**Conventions.** A wafer of radius $R$ and thickness $h$ is a flat, isotropic elastic disc with Young's modulus $E$ and Poisson ratio $\nu$. The height $z$ is measured from its mid-plane and is positive towards the film. The radial displacement of the mid-plane is $u(r)$, positive outwards, and the deflection is $w(r)$, positive towards the film. Both are measured from the wafer before deposition, with gravity left out. A prime means $d/dr$. The film carries the force per length $S(r)=\sigma_f t_f$, equal in the radial and hoop directions and positive in tension. Two stiffnesses occur throughout:

$$C=\frac{Eh}{1-\nu^2},\qquad D=\frac{Eh^3}{12(1-\nu^2)} .$$

The claim to be built is that a wafer clamped flat without friction keeps the displacement

$$u(r)=-\frac h6\,w'(r),$$

where $w$ is the free shape caused by the film.

## 1. On replacing the film by a force and a moment

**Problem.** The film is much thinner than the wafer. Find the forces and moments per length carried by wafer and film together. Show why the same $S$ may be used in the free and in the clamped state.

**Solution.** Take Kirchhoff's premise that normals to the mid-plane stay straight and normal, and drop the stress $\sigma_z$ from the in-plane elastic law. To first order in the slope, a point at height $z$ moves radially by $u-zw'$. The strains are therefore

$$\varepsilon_r=u'-zw'',\qquad \varepsilon_\theta=\frac ur-z\frac{w'}r .$$

The wafer stress is $\sigma_r=E(\varepsilon_r+\nu\varepsilon_\theta)/(1-\nu^2)$, and $\sigma_\theta$ follows by exchanging the two strains. Integrate over $-h/2<z<h/2$ and add the film, which acts at $z=h/2$ to leading order in $t_f/h$:

$$N_r=C\left(u'+\nu\frac ur\right)+S,\qquad N_\theta=C\left(\frac ur+\nu u'\right)+S,$$

$$M_r=-D\left(w''+\nu\frac{w'}r\right)+\frac h2S,\qquad M_\theta=-D\left(\frac{w'}r+\nu w''\right)+\frac h2S .$$

The terms odd in $z$ drop out of the forces, and the even ones drop out of the wafer's moments. This is why stretching and bending separate when the mid-plane is the reference.

Now compare the two states. The wafer strains caused by the film are of order $S/(Eh)$. A film of modulus $E_f$ that follows them changes its own force by an amount of order $E_ft_fS/(Eh)$. This is smaller than $S$ by the factor $E_ft_f/(Eh)$. To leading order in that factor, $S$ is one and the same function before and after clamping.

## 2. On what a frictionless clamp leaves alone

**Problem.** The clamp enforces $w=0$ everywhere. Write the equations that fix $u$, and show that the clamping forces do not enter them.

**Solution.** Consider the radial balance of a small sector between $r$ and $r+dr$. The radial forces on its two arcs and the inward components of the hoop forces on its two straight sides give

$$(rN_r)'=N_\theta .$$

A frictionless clamp exerts forces normal to the wafer. They have no radial component, so nothing is added to this balance. The outer edge carries no radial load, hence $N_r(R)=0$.

There is a hidden demand on the clamp. With $w=0$, the moment of Problem 1 is $M_r=hS/2$. If the film reaches the edge, this moment is not zero there, although a free edge would require zero. The ideal constraint $w=0$ must then supply a couple along the edge. It can be formed by opposite normal forces on two neighbouring circles, in the limit of vanishing spacing at fixed couple. These forces have no radial component either, and the equations for $u$ stand.

Where $S$ is differentiable, inserting $N_r$ and $N_\theta$ gives

$$C\left(u''+\frac{u'}r-\frac u{r^2}\right)=-S',\qquad C\left(u'+\nu\frac ur\right)_{R}=-S(R).$$

At the centre, symmetry requires $u(0)=0$. No slope occurs in this problem because the clamped wafer is flat.

## 3. On the missing shear force in the free wafer

**Problem.** The same wafer is released and carries no external load. Find the equations for its slope $w'$ to first order in $S$.

**Solution.** Let $Q$ be the transverse shear force per length. Cut out the disc inside radius $r$. The vertical force on its rim is $2\pi rQ$, and no other vertical force acts on it. The contribution of the in-plane force tilted by the slope is $N_rw'$, a product of two first-order quantities, and is dropped. Hence $Q=0$ at every radius.

The moment balance of a small sector is $(rM_r)'-M_\theta=rQ$. With $Q=0$ it becomes

$$(rM_r)'=M_\theta,\qquad M_r(R)=0 .$$

This has the same form as the radial force balance. Where $S$ is differentiable, inserting the moments gives

$$D\left(w'''+\frac{w''}r-\frac{w'}{r^2}\right)=\frac h2S',\qquad D\left(w''+\nu\frac{w'}r\right)_{R}=\frac h2S(R),$$

together with $w'(0)=0$. The vanishing shear force has lowered the order of the problem: the unknown is the slope, and the height of the wafer as a whole does not enter.

## 4. On why the two solutions are proportional

**Problem.** Deduce $u=-(h/6)w'$ from Problems 2 and 3, without solving for either function and without assuming that $S$ is smooth.

**Solution.** Take the forces $N$ from the clamped state and the moments $M$ from the free state, and form

$$T_r=N_r-\frac2hM_r,\qquad T_\theta=N_\theta-\frac2hM_\theta .$$

The film force cancels in each. What remains is

$$T_r=C\left(v'+\nu\frac vr\right),\qquad T_\theta=C\left(\frac vr+\nu v'\right),\qquad v=u+\frac{2D}{hC}w' .$$

Both balances are linear and have the same form, so

$$(rT_r)'=T_\theta,\qquad T_r(R)=0,\qquad v(0)=0 .$$

It remains to show that $v$ vanishes. Inserting $T_r$ and $T_\theta$ gives

$$v''+\frac{v'}r-\frac v{r^2}=\left[\frac{(rv)'}r\right]'=0,$$

with the solutions $v=\alpha r+\beta/r$. At a step of $S$ the displacement and the slope are continuous, since the material neither tears nor folds. The balance $(rT_r)'=T_\theta$ with bounded $T_\theta$ makes $T_r$ continuous as well. Thus $v$ and $v'$ are continuous, and the same $\alpha$ and $\beta$ hold on both sides of the step.

The centre condition gives $\beta=0$. The edge condition gives $C(1+\nu)\alpha=0$, hence $\alpha=0$. Therefore $v=0$ throughout, and

$$u=-\frac{2D}{hC}w'=-\frac2h\,\frac{h^2}{12}\,w'=-\frac h6\,w' .$$

Three consequences can be read off:

- $E$ and $\nu$ enter through the ratio $D/C=h^2/12$, from which both have dropped out.
- The relation holds point by point, although $u$ and $w'$ at one radius each depend on the film everywhere, as Problem 6 shows.
- The cancellation of $S$ takes place separately in the radial and hoop components. The derivation therefore also covers an axisymmetric film whose two force components differ.

## 5. On the competing factors $h/2$ and $2h/3$

**Problem.** A mark lies on the film side of the wafer. Find its radial displacement in the free state and the displacement caused by clamping alone. Explain how $h/6$ is related to them.

**Solution.** To first order in $S$, the free wafer obeys the same radial balance and edge condition as the clamped one. Its mid-plane displacement is therefore the same $u$. At height $z$ the free wafer has

$$u_{\text{free}}(z)=u-zw'=-\left(\frac h6+z\right)w' .$$

The three displacements at the film side, $z=h/2$, are:

| Step | Radial displacement of the mark |
|---|---|
| before deposition → free with film | $-\tfrac{2h}3\,w'$ |
| free with film → clamped flat | $+\tfrac h2\,w'$ |
| before deposition → clamped flat | $-\tfrac h6\,w'$ |

The first two rows add up to the third. The factor $h/2$ describes the rotation that clamping removes. The factor $h/6$ describes the stretching that clamping cannot remove. For overlay between a pattern made on the flat wafer before deposition and one made on the clamped wafer afterwards, the third row applies.

The free displacement vanishes at $z=-h/6$, which lies $2h/3$ below the film side. This is the neutral plane of the free wafer.

The signs can be checked with a compressive film, $S<0$, of uniform force. It pushes the wafer outwards, so $u>0$. It also makes the film side convex, so the centre is highest and $w'<0$. The product $-(h/6)w'$ is positive, as required.

## 6. On the influence of distant film

**Problem.** Solve the clamped problem for an arbitrary axisymmetric $S(r)$, steps included.

**Solution.** The radial balance of Problem 2 can be integrated once:

$$\frac{(ru)'}r=A-\frac{S}C ,$$

with a constant $A$. Across a step of $S$ the force $N_r$ and the displacement $u$ are continuous, so $Cu'+S$ is continuous too. The same $A$ therefore holds on both sides. Define

$$J(r)=\int_0^rS(s)\,s\,ds .$$

A second integration with $ru\to0$ at the centre gives

$$u(r)=\frac{Ar}2-\frac{J(r)}{Cr} .$$

At the edge, the first integral reads $u'(R)=A-S(R)/C-u(R)/R$. The edge condition reads $u'(R)=-S(R)/C-\nu u(R)/R$. Their difference is

$$A=(1-\nu)\frac{u(R)}R .$$

Put this into the expression for $u(R)$:

$$u(R)\,\frac{1+\nu}2=-\frac{J(R)}{CR} .$$

This fixes $A$, and the result is

$$u(r)=-\frac1C\left[\frac{J(r)}r+g\,\frac{r\,J(R)}{R^2}\right],\qquad g=\frac{1-\nu}{1+\nu} .$$

The first term contains the film inside $r$. The second contains the film on the whole wafer and is a pure change of scale. Film outside $r$ thus acts at $r$ through a scale term alone.

For uniform $S$, $J=Sr^2/2$, and with $1+g=2/(1+\nu)$ the formula becomes $u=-S(1-\nu)r/(Eh)$. The relation of Problem 4 then gives the curvature $w'/r=6S(1-\nu)/(Eh^2)$, which is Stoney's formula.

## 7. On the kink at a film edge

**Problem.** The film has the uniform force $S_0$ for $r<a$ and is absent for $a<r\le R$. Find $u$, the free slope, and the part of $u$ that a scale correction matched to the coated area leaves behind.

**Solution.** Here $J=S_0r^2/2$ inside and $J=S_0a^2/2$ outside. Problem 6 gives

$$u=-\frac{S_0r}{2C}\left(1+g\frac{a^2}{R^2}\right)\quad(r\le a),$$

$$u=-\frac{S_0a^2}{2C}\left(\frac1r+g\frac r{R^2}\right)\quad(r\ge a).$$

With $w'=-6u/h$ and $C=12D/h^2$, the free slope is

$$w'=\frac{S_0h\,r}{4D}\left(1+g\frac{a^2}{R^2}\right)\quad(r\le a),$$

$$w'=\frac{S_0h\,a^2}{4D}\left(\frac1r+g\frac r{R^2}\right)\quad(r\ge a).$$

The slope is continuous at $a$. Its derivative is not: $u'$ jumps by $S_0/C$ on going outwards, and $w''$ jumps by $-6S_0/(hC)$. A differentiated slope map shows a step at the film edge, while the displacement shows a kink.

In the bare ring, $|u|$ falls with radius. The derivative of $1/r+gr/R^2$ is $-1/r^2+g/R^2$, which is negative for $r\le R$ because $g<1$ for $\nu>0$. The largest displacement is therefore at the film edge.

Integrating the slope gives the height of the centre above the rim:

$$w(0)-w(R)=-\frac{3S_0a^2}{hC}\left[\frac1{1+\nu}+\ln\frac Ra\right].$$

A scale correction subtracts a displacement proportional to $r$. Choose it to cancel $u$ throughout the coated area. The remainder is zero there, and in the bare ring it is

$$e(r)=u(r)-\frac ra\,u(a)=\frac{S_0}{2C}\left(r-\frac{a^2}r\right).$$

The terms with $g$ have cancelled, because they are a pure change of scale on both sides of $a$. In terms of slopes alone,

$$e(r)=-\frac h6\left[w'(r)-\frac ra\,w'(a)\right].$$

## 8. On an oxide film removed outside 140 mm

**Problem.** A wafer of radius 150 mm and thickness 0.775 mm carries an oxide film of thickness 1000 nm. The film has been removed outside a radius of 140 mm. The model assumes a film stress of −200 MPa, uniform up to an abrupt film edge, and an isotropic wafer with an assumed modulus of 150 GPa and an assumed Poisson ratio of 0.25. Find the free slope, the displacement after frictionless clamping, and the remainder after the scale correction of Problem 7.

**Solution.** The film force is $S_0=\sigma_ft_f=$ −200 N/m. The wafer stiffnesses are $C=$ 1.24 × 10⁸ N/m and $D=$ 6.21 N m.

First find the free shape. The bending formulas of Problem 7 give a slope of −1.33 mrad at the film edge and −1.31 mrad at the wafer edge. The centre stands 106 µm above the rim, on the film side.

Next multiply each slope by $-h/6$, which is −129 µm. One milliradian of slope thus corresponds to 129 nm of displacement. The remainder follows from the slope formula for $e$.

| Radius (mm) | Free slope (mrad) | Clamped $u$ (nm) | Remainder $e$ (nm) |
|---|---|---|---|
| 70 | −0.665 | 86.0 | 0 |
| 140 | −1.33 | 172 | 0 |
| 145 | −1.32 | 170 | −7.93 |
| 150 | −1.31 | 169 | −15.6 |

The displacement is outwards at all four radii, as a compressive film requires. It is largest at the film edge. After the scale correction, marks in the bare ring lie inwards of their corrected positions, which is the meaning of the negative remainder.

Where does the clamped displacement depart from a pure change of scale? The plot shows $u(r)$ and the scale correction $r\,u(a)/a$ near the wafer edge, for the wafer of this problem with $S_0=$ −200 N/m and the film edge fixed at 140 mm. The two coincide up to the film edge; in the bare ring $u$ falls while the correction keeps rising, and the gap between them, $-e$, grows to 15.6 nm at the wafer edge.

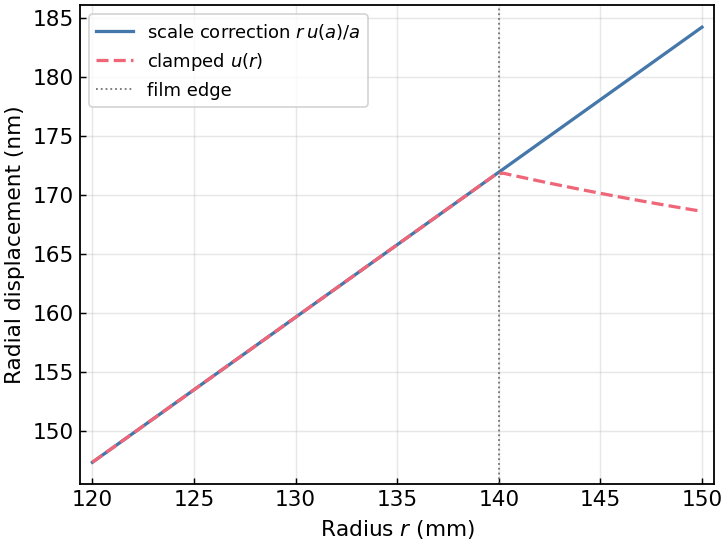

The removed ring also affects the coated area. If the film reached the wafer edge, the displacement at 140 mm would be 181 nm. Dividing the two interior results gives the relative reduction

$$1-\frac{1+g\,a^2/R^2}{1+g}=\frac{1-\nu}2\left(1-\frac{a^2}{R^2}\right),$$

which is 4.83 percent here. It is the same at every radius inside the film edge, so a refitted scale absorbs it. The remainder in the bare ring is not proportional to radius and survives the scale correction.

With slope readings in place of the assumed film stress and elastic constants, the last two columns need $h$ and the slopes alone. The premises are those of the derivation: an isotropic wafer of uniform thickness, a thin axisymmetric film, a free shape of first order in the film force, and a flat clamp without friction.